# Saturated moisture content of a polyimide passivation: why it can stay nearly constant with temperature

A polyimide passivation film takes up water from the surrounding vapour until sorbed water and vapour are in equilibrium. Heating acts on this equilibrium in two opposite ways: the film holds less water at a given vapour pressure, while the saturation pressure of water rises. The saturated content is the product of the two factors,

$$
C_\mathrm{sat}(T)=S(T)\,p_\mathrm{sat}(T)\propto \exp\!\left(\frac{H_s-H_v}{RT}\right),
$$

where $S$ is the Henry solubility, $H_s$ the heat released on sorption from the vapour and $H_v$ the heat of vaporisation of water. If $H_s$ is close to $H_v$, the two factors nearly cancel. The derivation below starts from chemical potentials, turns "close" into a number, and then finds what the cancellation means for permeation and for vapour pressure in a void.

## 1. Premises and conventions

All energies are molar, $R$ is the gas constant and $T$ is the absolute temperature. The concentration $c$ is the amount of sorbed water per volume of dry film, with that volume taken at one fixed reference temperature. Thermal expansion therefore does not change $c$ when the composition is unchanged.

The premises are:

1. **Ideal vapour.** At partial pressure $p$, water vapour has the chemical potential
$$\mu_g=\mu_g^\circ(T)+RT\ln\frac{p}{p^\circ}.$$
2. **Incompressible bookkeeping.** The molar volumes of liquid and sorbed water are neglected against that of the vapour. Their chemical potentials then do not depend on pressure, and the liquid has $\mu_l=\mu_l(T)$.
3. **Dilute sorption.** Sorbed water has
$$\mu_s=\mu_s^\circ(T)+RT\ln\frac{c}{c^\circ}$$
for all concentrations up to saturation.
4. **Constant heats.** $H_s$ and $H_v$ do not vary over the temperature interval. Section 6 relaxes this premise.

Here $p^\circ$ and $c^\circ$ are a fixed reference pressure and a fixed reference concentration. The two heats are defined as positive quantities:

$$
H_v=h_g-h_l,\qquad H_s=h_g-h_s,
$$

with $h_g$, $h_l$ and $h_s$ the molar enthalpies of water in the vapour, in the liquid and in the film (a partial molar enthalpy in the last case). The enthalpy change on sorption from the vapour is thus $h_s-h_g=-H_s$.

## 2. Two equilibria

**Vapour and liquid.** At saturation $\mu_g=\mu_l$. Inserting premise 1 with $p=p_\mathrm{sat}$ and solving for the pressure gives

$$
p_\mathrm{sat}=p^\circ\exp\!\left(-\frac{\mu_g^\circ-\mu_l}{RT}\right).
$$

**Vapour and film.** In sorption equilibrium $\mu_s=\mu_g$, so

$$
RT\ln\frac{c}{c^\circ}-RT\ln\frac{p}{p^\circ}=\mu_g^\circ-\mu_s^\circ .
$$

The right-hand side depends on temperature but not on pressure. Hence $c$ is proportional to $p$, which is Henry's law:

$$
c=S(T)\,p,\qquad S=\frac{c^\circ}{p^\circ}\exp\!\left(\frac{\mu_g^\circ-\mu_s^\circ}{RT}\right).
$$

**The product.** The saturated content is the value of $c$ at $p=p_\mathrm{sat}$. Multiplying the two expressions cancels both $p^\circ$ and $\mu_g^\circ$:

$$
C_\mathrm{sat}=S\,p_\mathrm{sat}=c^\circ\exp\!\left(-\frac{\mu_s^\circ-\mu_l}{RT}\right).
$$

The vapour has dropped out. The saturated content is fixed by the balance between water in the film and liquid water, so it is the same whether the film touches saturated vapour or the liquid itself.

## 3. From chemical potentials to heats

For each state of water, $\mu=h-Ts$, and the molar entropy is $s=-\partial\mu/\partial T$ at fixed pressure and composition. The quotient rule gives

$$
\frac{\partial}{\partial T}\left(\frac{\mu}{T}\right)
=\frac{1}{T}\frac{\partial\mu}{\partial T}-\frac{\mu}{T^2}
=-\frac{Ts+\mu}{T^2}
=-\frac{h}{T^2}.
$$

This is the Gibbs–Helmholtz relation. It also holds for the standard parts $\mu_g^\circ$ and $\mu_s^\circ$: after division by $T$, the concentration and pressure terms become $R\ln(c/c^\circ)$ and $R\ln(p/p^\circ)$, whose temperature derivatives vanish at fixed $c$ and $p$.

Take the logarithm of $p_\mathrm{sat}$ and differentiate:

$$
\frac{d\ln p_\mathrm{sat}}{dT}
=-\frac{1}{R}\frac{d}{dT}\left(\frac{\mu_g^\circ-\mu_l}{T}\right)
=\frac{h_g-h_l}{RT^2}
=\frac{H_v}{RT^2}.
$$

The same step for the solubility gives

$$
\frac{d\ln S}{dT}
=\frac{1}{R}\frac{d}{dT}\left(\frac{\mu_g^\circ-\mu_s^\circ}{T}\right)
=-\frac{h_g-h_s}{RT^2}
=-\frac{H_s}{RT^2}.
$$

For positive heats the saturation pressure rises with temperature and the solubility falls.

## 4. Integration and the central result

Let $T_1$ be a reference temperature and define

$$
u(T)=\frac{1}{R}\left(\frac{1}{T_1}-\frac{1}{T}\right)
=\int_{T_1}^{T}\frac{dT'}{R\,T'^2}.
$$

This quantity is zero at $T_1$ and increases with $T$. With constant heats, integration from $T_1$ to $T$ gives

$$
p_\mathrm{sat}(T)=p_\mathrm{sat}(T_1)\,e^{H_v u(T)},\qquad
S(T)=S(T_1)\,e^{-H_s u(T)}.
$$

Writing out $u$ and collecting the factors that do not contain $T$ produces the Arrhenius forms

$$
p_\mathrm{sat}=P_0\,e^{-H_v/RT},\qquad S=S_0\,e^{H_s/RT},
$$

with $P_0=p_\mathrm{sat}(T_1)\,e^{H_v/RT_1}$ and $S_0=S(T_1)\,e^{-H_s/RT_1}$. Their product is

$$
\boxed{\,C_\mathrm{sat}(T)=S_0P_0\exp\!\left(\frac{H_s-H_v}{RT}\right)\,}
$$

or, relative to the reference temperature,

$$
\frac{C_\mathrm{sat}(T)}{C_\mathrm{sat}(T_1)}=e^{(H_v-H_s)\,u(T)} .
$$

Three cases follow from the sign of the exponent:

- If $H_s=H_v$, the saturated content does not depend on temperature.
- If $H_s<H_v$, it rises on heating.
- If $H_s>H_v$, it falls on heating.

The difference has a direct meaning. From the definitions,

$$
H_v-H_s=(h_g-h_l)-(h_g-h_s)=h_s-h_l ,
$$

which is the enthalpy needed to move one mole of water from the liquid into the film. The content is constant when this transfer takes up no heat and releases none. The size of the content is a separate matter: at $H_s=H_v$ the last formula of Section 2 becomes $C_\mathrm{sat}=c^\circ e^{(s_s^\circ-s_l)/R}$, where $s_s^\circ$ is the standard entropy of sorbed water. Equal heats thus fix the temperature dependence, while the entropy difference fixes the level.

The cancellation can also be written without temperature. Since $e^{H_v u}=p_\mathrm{sat}(T)/p_\mathrm{sat}(T_1)$,

$$
\frac{C_\mathrm{sat}(T)}{C_\mathrm{sat}(T_1)}
=\left[\frac{p_\mathrm{sat}(T)}{p_\mathrm{sat}(T_1)}\right]^{\,1-H_s/H_v}.
$$

The relative mismatch of the two heats is the exponent with which the rise in saturation pressure reaches the saturated content.

## 5. How close is close enough?

Let the interval run from $T_1$ to $T_2>T_1$, and let $\tau>0$ be the tolerated relative change. Nearly constant shall mean

$$
\frac{1}{1+\tau}\le\frac{C_\mathrm{sat}(T)}{C_\mathrm{sat}(T_1)}\le 1+\tau
$$

throughout the interval. Because $u(T)$ increases steadily from zero, the exponent $(H_v-H_s)u(T)$ has its largest magnitude at $T_2$. It is therefore sufficient to impose the condition there. Taking logarithms,

$$
|H_s-H_v|\;\le\;\frac{\ln(1+\tau)}{u(T_2)}
=\frac{R\,\ln(1+\tau)}{1/T_1-1/T_2}.
$$

The criterion contains the absolute difference of the heats. A wider temperature interval raises $u(T_2)$ and so demands a closer match.

## 6. Heats that drift with temperature

Now replace premise 4 by a linear drift of the difference:

$$
H_v(T)-H_s(T)=\varepsilon_1+\kappa\,(T-T_1).
$$

Here $\varepsilon_1$ is the difference at $T_1$. Since $H_v-H_s=h_s-h_l$, the slope $\kappa$ is the heat capacity of sorbed water minus that of liquid water, taken as constant. The heat capacity of the vapour does not enter.

The differential relations of Section 3 did not use constant heats, so their sum still holds:

$$
\frac{d\ln C_\mathrm{sat}}{dT}=\frac{\varepsilon_1+\kappa(T-T_1)}{RT^2}
=\frac{\varepsilon_1-\kappa T_1}{RT^2}+\frac{\kappa}{RT}.
$$

Integrating term by term,

$$
\ln\frac{C_\mathrm{sat}(T)}{C_\mathrm{sat}(T_1)}
=(\varepsilon_1-\kappa T_1)\,u(T)+\frac{\kappa}{R}\ln\frac{T}{T_1}.
$$

For $\kappa\ne0$ the derivative vanishes at

$$
T_x=T_1-\frac{\varepsilon_1}{\kappa},
$$

provided this temperature is positive. The numerator of the derivative changes sign there with slope $\kappa$. The content therefore has a maximum at $T_x$ for $\kappa<0$ and a minimum for $\kappa>0$. If $T_x$ lies inside the interval, the tolerance must be checked at $T_x$ as well as at $T_2$.

## 7. Fixed humidity, fixed pressure and a heated void

The relative humidity is $\varphi=p/p_\mathrm{sat}(T)$. Henry's law then gives

$$
c=S\,\varphi\,p_\mathrm{sat}=\varphi\,C_\mathrm{sat}(T).
$$

At **fixed relative humidity**, the equilibrium content inherits the weak temperature dependence of $C_\mathrm{sat}$. At **fixed vapour pressure**, it follows $S(T)$ instead and falls as $e^{-H_su(T)}$. Near constancy is thus a statement about fixed relative humidity, with saturation as the case $\varphi=1$.

Next consider a film equilibrated at $T_1$ and relative humidity $\varphi$, then heated to $T_2$. Assume that the film loses no water to the outside and that a small void beneath it draws too little water to change $c$. Vapour in the void reaches equilibrium with the film when $S(T_2)\,p_\mathrm{void}=c$, so

$$
p_\mathrm{void}=\frac{\varphi\,C_\mathrm{sat}(T_1)}{S(T_2)}
=\varphi\,p_\mathrm{sat}(T_2)\,\frac{C_\mathrm{sat}(T_1)}{C_\mathrm{sat}(T_2)}.
$$

The second form uses $S(T_2)=C_\mathrm{sat}(T_2)/p_\mathrm{sat}(T_2)$. For $H_s=H_v$ the last fraction is one: the void then has the original relative humidity, but at the saturation pressure of the hot state. A constant saturated content does not mean a constant vapour pressure.

## 8. Permeability has a different activation energy

Let a film of thickness $L$ separate vapour at pressures $p_a$ and $p_b$, with Henry's law obeyed at both faces. Assume Fick's law $J=-D\,dc/dx$ with a diffusivity $D$ independent of concentration. In the steady state $J$ is the same at every depth. Integrating $J\,dx=-D\,dc$ across the film gives

$$
J=\frac{D\,(c_a-c_b)}{L}=\frac{D\,S\,(p_a-p_b)}{L}.
$$

The permeability, defined as flux times thickness divided by pressure difference, is therefore $P=DS$. With the further premise $D=D_0e^{-E_D/RT}$,

$$
P=D_0S_0\exp\!\left(-\frac{E_D-H_s}{RT}\right).
$$

Define the activation energy of a quantity $X$ as $-R\,d\ln X/d(1/T)$. For the permeability it is $E_D-H_s$. It is negative when $E_D<H_s$, and the permeability then falls on heating.

The flux at fixed relative humidity behaves differently. With $p_a=\varphi p_\mathrm{sat}$ and a dry far side, $p_b=0$,

$$
J=\frac{P\,\varphi\,p_\mathrm{sat}}{L}=\frac{\varphi\,D\,C_\mathrm{sat}}{L},
$$

which has the activation energy $E_D+H_v-H_s$. When the two heats match, this reduces to $E_D$: the flux then grows with temperature exactly as the diffusivity does.

| Quantity | Activation energy |
|---|---|
| Saturation pressure $p_\mathrm{sat}$ | $H_v$ |
| Solubility $S$ | $-H_s$ |
| Saturated content $C_\mathrm{sat}$ | $H_v-H_s$ |
| Permeability $P$ | $E_D-H_s$ |
| Flux at fixed $\varphi$, dry far side | $E_D+H_v-H_s$ |

## 9. Illustration: a model polyimide film between 25 °C and 120 °C

The film is a model system. Its thickness is set to 5 µm, the relative humidity to 85 % and the tolerance $\tau$ to 25 %. The following parameters are assumed:

- heat of vaporisation $H_v=$ 42 kJ/mol and heat of sorption $H_s=$ 40 kJ/mol;
- saturation pressure 3 kPa and solubility 0.6 mol/(m³ Pa), both at the lower temperature;
- diffusivity 5 × 10⁻¹³ m²/s at the lower temperature, with $E_D=$ 30 kJ/mol.

**Step 1: temperature factor.** The absolute temperatures are $T_1=$ 298.15 K and $T_2=$ 393.15 K, so $u(T_2)=$ 0.09748 mol/kJ.

**Step 2: the two factors and their product.** Sections 4 and 8 give:

| Quantity | At $T_1$ | At $T_2$ | Ratio |
|---|---|---|---|
| $p_\mathrm{sat}$ (kPa) | 3 | 180 | 60.0 |
| $S$ (mol/(m³ Pa)) | 0.6 | 0.0122 | 0.0203 |
| $C_\mathrm{sat}$ (mol/m³) | 1800 | 2190 | 1.22 |

The saturation pressure grows by a factor of 60.0, yet the saturated content rises by 21.5 %.

Compared with the steep rise of $p_\mathrm{sat}$ and the almost equally steep fall of $S$, their product $C_\mathrm{sat}$ stays nearly level on a logarithmic scale. The figure shows all three against temperature, each divided by its value at $T_1$, with the heats held at $H_v=$ 42 kJ/mol and $H_s=$ 40 kJ/mol.

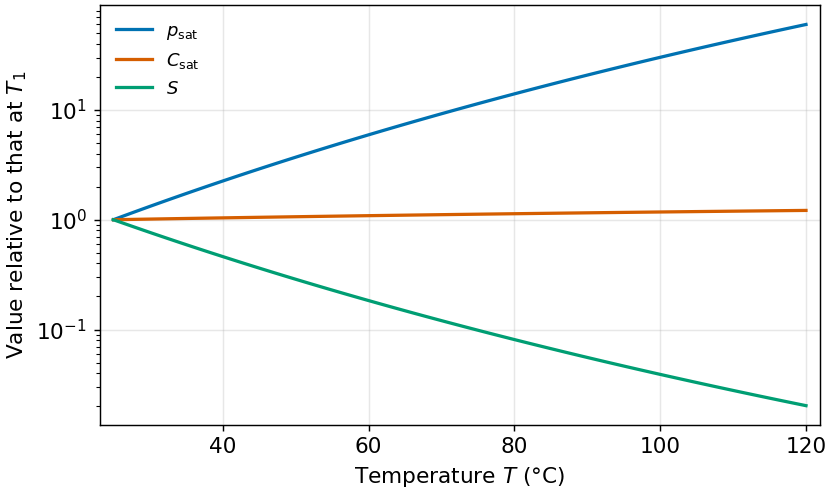

**Step 3: tolerance.** The criterion of Section 5 permits a mismatch of up to 2.29 kJ/mol. The assumed mismatch is 2 kJ/mol, so the model film meets the tolerance over the whole interval.

**Step 4: permeation.** The activation energy of the permeability is −10 kJ/mol, and the permeability at $T_2$ is 0.377 times its value at $T_1$. At fixed relative humidity and with a dry far side, the flux nevertheless increases from 1.53 × 10⁻⁴ to 0.00346 mol/(m² s), a factor of 22.6. The rise in saturation pressure outweighs the fall in permeability.

**Step 5: heated void.** If the film is equilibrated at $T_1$ and the set humidity, then heated to $T_2$ without loss of water, the equilibrium pressure in a small void is 126 kPa. At $T_1$ the vapour pressure was 2.55 kPa.

**Step 6: drifting heats.** Keep the mismatch at $T_1$ and add an assumed drift $\kappa=$ −40 J/(mol K). Section 6 then places a maximum of the saturated content at 75 °C, inside the interval. The content there is 6.28 % above its value at $T_1$, and at $T_2$ it is 2.71 % above it. This second model also meets the tolerance throughout. In both models the saturated content stays nearly constant because the magnitude of the enthalpy of transfer from liquid water into the film remains below $\ln(1+\tau)/u(T_2)$.